TRANSFER FUNCTIONS OF MODULATED MOLECULAR-BEAM RELAXATION SPECTROMETRY

1. Conventions and premises

A beam of particles strikes a uniform surface at constant temperature. Its flux, in particles per area and time, is

I(t) = Ī + Re[Î e^(iωt)],

with mean Ī, complex amplitude Î and angular frequency ω = 2πf > 0. The flux leaving the surface as the detected product is R(t). It is counted in beam particles, so a product molecule built from two of them counts twice. Both fluxes refer to the surface itself, without flight times. After transients have died out, the component of R at frequency ω has the complex amplitude R̂. The transfer function and the phase lag are

T(ω) = R̂/Î,  φ(ω) = −arg T(ω),

where φ is followed continuously from φ = 0 at ω → 0. A positive φ means that the product lags behind the beam.

An incident particle enters the reacting surface pool with a constant probability S. The other particles scatter and are not counted in R. The number of pool particles per area is n. Rate constants do not depend on coverage or time. Temperature is written T_s, to keep it apart from the transfer function.

2. Results

(A) One pool with first-order desorption, rate constant k and lifetime τ = 1/k:

T = S/(1 + iωτ),  tan φ = ωτ,  |T| = S cos φ.

In the complex plane T runs along a semicircle of diameter S, from the point S at ω → 0 to the origin at ω → ∞, below the real axis.

(B) Irreversible first-order steps in sequence, with lifetimes τ_j, multiply:

T = S ∏_j 1/(1 + iωτ_j),  φ = Σ_j arctan(ωτ_j).

(C) Independent parallel pools, entered with probabilities S_j, add:

T = Σ_j S_j/(1 + iωτ_j).

Competing exits from one common pool share one lifetime and therefore one phase.

(D) A surface pool in local equilibrium with a semi-infinite bulk, where the dissolved particles diffuse with coefficient D and have the concentration κn just below the surface:

T = Sk/[k + iω + κ√(iωD)],  tan φ = (ω + b)/(k + b),  b = κ√(ωD/2).

When exchange with the bulk dominates, b ≫ k and b ≫ ω, the phase is locked at φ = π/4, which is 45°.

(E) Second-order desorption, dn/dt = G − kn², with a weakly modulated supply G = SI of mean Ḡ:

T = S/(1 + iωτ),  τ = 1/(2√(kḠ)).

If k = A exp(−E/k_B T_s), with A, E and Ḡ independent of temperature, the slope of ln τ against 1/(k_B T_s) is E/2.

3. Proof of (A): one first-order pool

Conservation of particles in the pool gives

dn/dt = SI(t) − kn,  R = kn.

The difference of any two solutions obeys d(Δn)/dt = −kΔn and decays as e^(−t/τ). One periodic state therefore remains. Insert n = n̄ + Re[n̂ e^(iωt)]. The constant terms give kn̄ = SĪ, and the terms in e^(iωt) give

iωn̂ = SÎ − kn̂,  so n̂ = SÎ/(k + iω).

With R̂ = kn̂ and τ = 1/k,

T = S/(1 + iωτ) = S(1 − iωτ)/(1 + ω²τ²).

The ratio −Im T/Re T is ωτ, which is tan φ. The modulus is S/√(1 + ω²τ²), which equals S cos φ because cos φ = 1/√(1 + tan²φ) for 0 ≤ φ < π/2.

For the polar plot, form

(Re T)² + (Im T)² = S²/(1 + ω²τ²) = S Re T.

Completing the square gives

(Re T − S/2)² + (Im T)² = (S/2)².

This is a circle of radius S/2 about the point S/2. Since Im T < 0 for ω > 0, and Re T falls steadily from S to 0 as ω rises, the lower half is traversed once.

4. Proof of (B): steps in sequence

Let each particle that leaves pool 1 enter pool 2, and let the detected product leave pool 2:

dn₁/dt = SI − k₁n₁,
dn₂/dt = k₁n₁ − k₂n₂,
R = k₂n₂.

The first equation is that of section 3, so the flux between the pools has the amplitude

k₁n̂₁ = SÎ/(1 + iωτ₁).

The second equation has the same form, with k₁n₁ as its supply and entry probability 1. Hence

R̂ = k₂n̂₂ = k₁n̂₁/(1 + iωτ₂) = SÎ/[(1 + iωτ₁)(1 + iωτ₂)].

Each further pool repeats this step and contributes one more factor, which proves the product. The argument of a product is the sum of the arguments, and each factor contributes the lag arctan(ωτ_j).

For two steps, the denominator is

(1 + iωτ₁)(1 + iωτ₂) = 1 − ω²τ₁τ₂ + iω(τ₁ + τ₂).

Its real part vanishes at ω = 1/√(τ₁τ₂). There φ = π/2, and at higher frequency φ exceeds π/2. A single pool has φ < π/2 at every finite frequency, so a surface lag above π/2 rules out the model of section 3.

At low frequency arctan(ωτ_j) → ωτ_j, so that φ/ω → Σ_j τ_j. The initial slope of the phase gives the sum of the lifetimes, whatever their order.

5. Proof of (C): parallel branches

Let pool j receive the supply S_j I and exchange nothing with the other pools. Section 3 gives R̂_j = S_j Î/(1 + iωτ_j) for each pool. The detected flux is the sum of the R_j, so the transfer functions add.

To find the phase, separate real and imaginary parts:

T = Σ_j w_j(1 − iωτ_j),  w_j = S_j/(1 + ω²τ_j²) > 0,

tan φ = Σ_j w_j ωτ_j / Σ_j w_j.

This is a weighted mean of the values ωτ_j. It lies between the smallest and the largest of them, so φ stays below π/2.

The polar plot follows from the same view. Put S = Σ_j S_j. Then T/S is an average, with weights S_j/S, of the points 1/(1 + iωτ_j), all of which lie on the semicircle of unit diameter. An average of distinct points on a circle lies inside the circle. Two or more different lifetimes therefore give a curve inside the semicircle of diameter S at every ω > 0.

Competing exits are a different case. Let one pool lose particles by two channels with constants k_a and k_b:

dn/dt = SI − (k_a + k_b)n,  R_a = k_a n.

The periodic solution gives

T_a = Sk_a/(k_a + k_b + iω) = Sk_a τ/(1 + iωτ),  τ = 1/(k_a + k_b).

Exchanging a and b changes the amplitude and leaves τ unchanged. The two products have equal phase lags, and that lag measures the total loss constant.

6. Proof of (D): exchange with the bulk

Let z ≥ 0 be the depth and c(z,t) the concentration of dissolved particles. The premises are a constant D, local equilibrium c(0,t) = κn(t) with constant κ, and a modulation of c that vanishes as z → ∞. The constant κ has the dimension of an inverse length. The bulk is already filled to the uniform mean concentration κn̄, so it takes up no mean flux.

The amplitude ĉ(z) obeys the diffusion equation

iωĉ = D d²ĉ/dz².

Its solutions are e^(±qz) with q² = iω/D. Since √i = (1 + i)/√2, the root with positive real part is

q = (1 + i)√(ω/(2D)).

The condition at great depth selects ĉ = κn̂ e^(−qz). The flux amplitude into the bulk at z = 0 is

−D dĉ/dz = Dqκn̂ = κ√(iωD) n̂ = (1 + i)b n̂,  b = κ√(ωD/2).

The surface balance now contains this flux:

iωn̂ = SÎ − kn̂ − (1 + i)b n̂.

Solving for n̂ and using R̂ = kn̂ gives

T = Sk/[(k + b) + i(ω + b)].

The lag is the argument of the denominator, hence tan φ = (ω + b)/(k + b). Subtracting 1 shows how far the phase is from the locked value:

tan φ − 1 = (ω − k)/(k + b).

For b ≫ k and b ≫ ω the right side tends to zero, so φ → π/4. In the same limit |T| → Sk/(κ√(ωD)), and the polar plot follows a straight ray at the angle −π/4 to the real axis.

The two conditions set a frequency window. Squaring b ≫ k gives ω ≫ 2k²/(κ²D), and squaring b ≫ ω gives ω ≪ κ²D/2. The window is open when k ≪ κ²D/2. Below it, φ → 0 as ω → 0. Above it, φ → π/2 as ω → ∞, because b grows as √ω.

At the single frequency ω = k, tan φ = 1 for every value of b, including b = 0. One reading of π/4 therefore does not establish bulk control. A phase that stays at π/4 while ω is varied through the window has the signature derived here.

All the curves cross at φ = π/4 where ω = k, but only strong exchange with the bulk holds the phase near that value over a wide range of frequency. Plotted is the lag φ from tan φ = (ω + b)/(k + b) against ω/k, with κ√(D/(2k)) held fixed at 0 (no exchange), 1, 10 and 100.

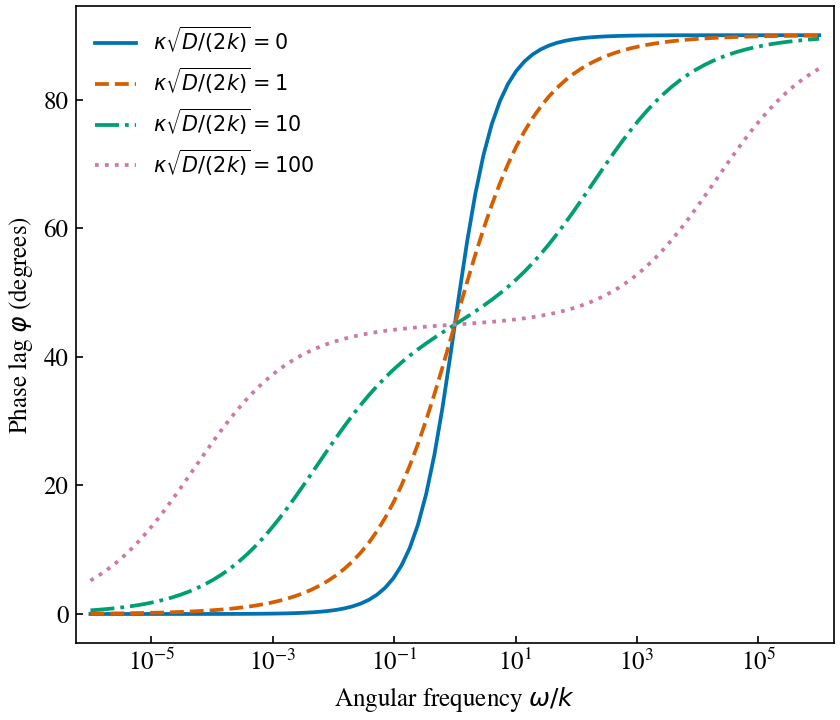

7. Proof of (E): second-order desorption

Let two adsorbed particles combine and leave together. With k defined by the loss of particles, not of pairs,

dn/dt = G(t) − kn²,  R = kn²,  G(t) = SI(t) = Ḡ(1 + ε cos ωt),  0 < ε < 1.

The flux of product molecules is R/2.

The periodic state is unique among positive solutions. The difference of two solutions n_a and n_b obeys

d(n_a − n_b)/dt = −k(n_a + n_b)(n_a − n_b).

Whenever n lies below √(Ḡ(1 − ε)/k), it rises. The sum n_a + n_b thus has a positive lower bound, and the difference decays to zero.

Without modulation n̄ = √(Ḡ/k). Define

τ = 1/(2kn̄) = 1/(2√(kḠ)),  y = n/n̄,  θ = ωt,  u = ωτ.

Since n̄ = 2Ḡτ, division of the balance by Ḡ gives

2u dy/dθ = 1 + ε cos θ − y²,  R/Ḡ = y².

Expand y = 1 + εy₁ + ε²y₂ + … and collect equal powers of ε.

First power: 2u dy₁/dθ = cos θ − 2y₁. The periodic solution is

y₁ = ½ Re[e^(iθ)/(1 + iu)].

The first-order part of R/Ḡ is 2εy₁ = ε Re[e^(iθ)/(1 + iu)], while that of G/Ḡ is ε Re[e^(iθ)]. Their ratio is 1/(1 + iωτ). Multiplication by S, from G = SI, gives the stated T.

The factor 2 in τ comes from the derivative of kn², which is 2kn. The relaxation rate is therefore twice the mean loss rate per particle, kn̄.

Second power: 2u dy₂/dθ = −2y₂ − y₁². The square y₁² contains a constant and a term in e^(2iθ), and so does the solution:

y₂ = −1/[16(1 + u²)] − (1/16) Re[e^(2iθ)/((1 + iu)²(1 + 2iu))].

The second-order part of R/Ḡ is ε²(y₁² + 2y₂) = −2uε² dy₂/dθ, which equals

ε² Re[iu e^(2iθ)/(4(1 + iu)²(1 + 2iu))].

It has no component at ω. Corrections to T therefore start at relative order ε². The ratio of the amplitude at 2ω to that at ω is, to leading order,

ρ = εu/[4√((1 + u²)(1 + 4u²))].

The identity (1 + u²)(1 + 4u²) = 9u² + (1 − 2u²)² shows that the root is at least 3u. Hence ρ ≤ ε/12, with equality at u = 1/√2.

For the temperature dependence, insert k = A exp(−E/k_B T_s):

ln τ = −ln 2 − ½ ln(AḠ) + E/(2k_B T_s).

At constant A, E and Ḡ the slope against 1/(k_B T_s) is E/2. At constant temperature τ varies as Ḡ^(−1/2), whereas τ = 1/k in section 3 does not depend on the flux. The form of T at one flux cannot separate the two orders, but a change of mean flux can.

8. Numerical illustration: atomic hydrogen on a wiring-metal film

Consider a model wiring-metal film under a modulated beam of atomic hydrogen. Adsorbed atoms combine in pairs and leave as H₂, and none enter the bulk. The model is that of section 7.

The given conditions are a mean beam flux of 10¹⁴ cm⁻² s⁻¹, a relative modulation ε = 0.2, a frequency of 40 Hz and film temperatures of 500 K and 550 K. The assumed model parameters are S = 0.5, A = 0.01 cm² s⁻¹ and E = 0.8 eV.

The mean supply is Ḡ = SĪ = 5.00 × 10¹³ cm⁻² s⁻¹, and ω = 2πf = 251 s⁻¹.

At 500 K:
k = 8.64 × 10⁻¹¹ cm² s⁻¹
n̄ = √(Ḡ/k) = 7.61 × 10¹¹ cm⁻²
τ = 1/(2√(kḠ)) = 7.61 ms
ωτ = 1.91
φ = arctan(ωτ) = 62.4°
|T| = S cos φ = 0.232
ρ = 0.0112

At 550 K:
k = 4.67 × 10⁻¹⁰ cm² s⁻¹
τ = 3.27 ms
φ = 39.4°

The apparent energy from the two lifetimes is

E_app = ln(τ_1/τ_2)/[1/(k_B T_1) − 1/(k_B T_2)] = 0.400 eV,

where 1 and 2 denote the lower and the higher temperature. This is half the assumed E. Reading 1/τ as a first-order rate constant would assign this halved value to the desorption step; the second-order analysis doubles it and recovers E = 0.800 eV.